# The examination of a heat ripple

Circuits heat the front of a processor die; coolant flows over its back, where a camera records the temperature. In this calculated model, with uniform conductivity and sealed side walls, the heating is split into ripples, each with a strength typical of a power map made of sharp-edged blocks. The student must follow the 0.5 mm ripple, drawn in salmon, from the circuits to the recovered map.

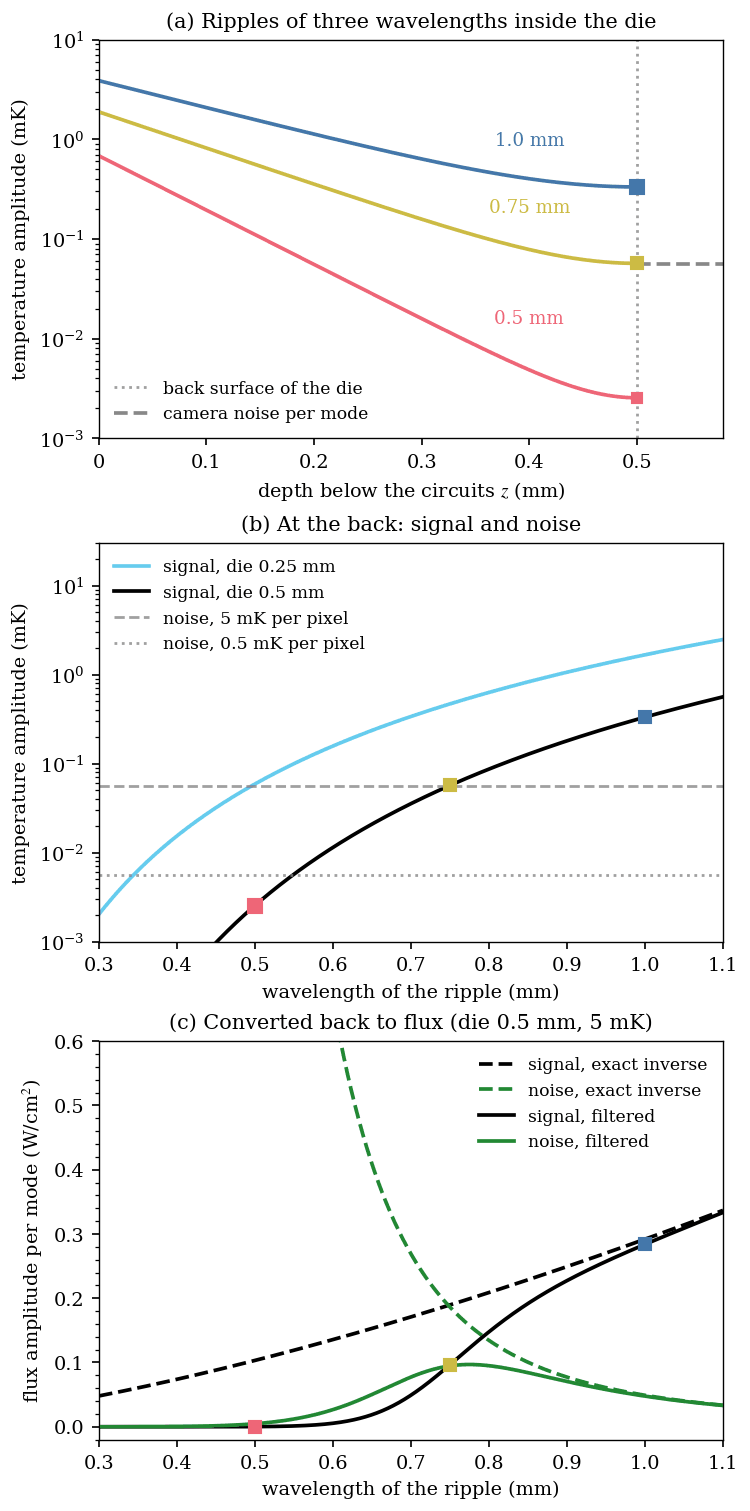

**Examiner:** Your ripple sets out at the left of panel (a). What happens to it?

**Student:** Its amplitude falls along a straight line on the logarithmic scale, so exponentially. The rate is $2\pi/\lambda$, with $\lambda$ the wavelength: 12.6 per mm.

**Examiner:** Where does the ripple's heat go?

**Student:** Into the coolant.

**Examiner:** Look at the curve's slope where it meets the dotted line.

**Student:** Almost flat. Then hardly any of the ripple's flux leaves through the back. I was wrong: the heat has flowed sideways, from hot stripes to cool ones. The coolant carries off the average heat, but conduction in the die erases the pattern.

**Examiner:** The remnant reaches the camera. Can a hundred times more frames save it?

**Student:** With independent errors, the noise drops tenfold, from the dashed to the dotted line in (b). The salmon square is still below it.

**Examiner:** And the original die, thinned to half?

**Student:** The ripple is spared 0.25 mm of decay, so it gains about $e^{12.6\times0.25}\approx23$. That is close to the gap between the square and the dashed line. Straight above the square, the light-blue curve confirms it. Halving the thickness does more than the hundredfold frames.

**Examiner:** Back to the thick die. Could exact inversion rescue the ripple instead?

**Student:** It restores the black dashed height in (c), but multiplies the noise by the same factor. At 0.5 mm the green dashed curve has left the panel. The filter weights each ripple by its expected share of signal in the measured power, which is why my square ends where it does.

**Examiner:** So what does the recovered map say about your ripple?

**Student:** Practically nothing, even if the circuits made it.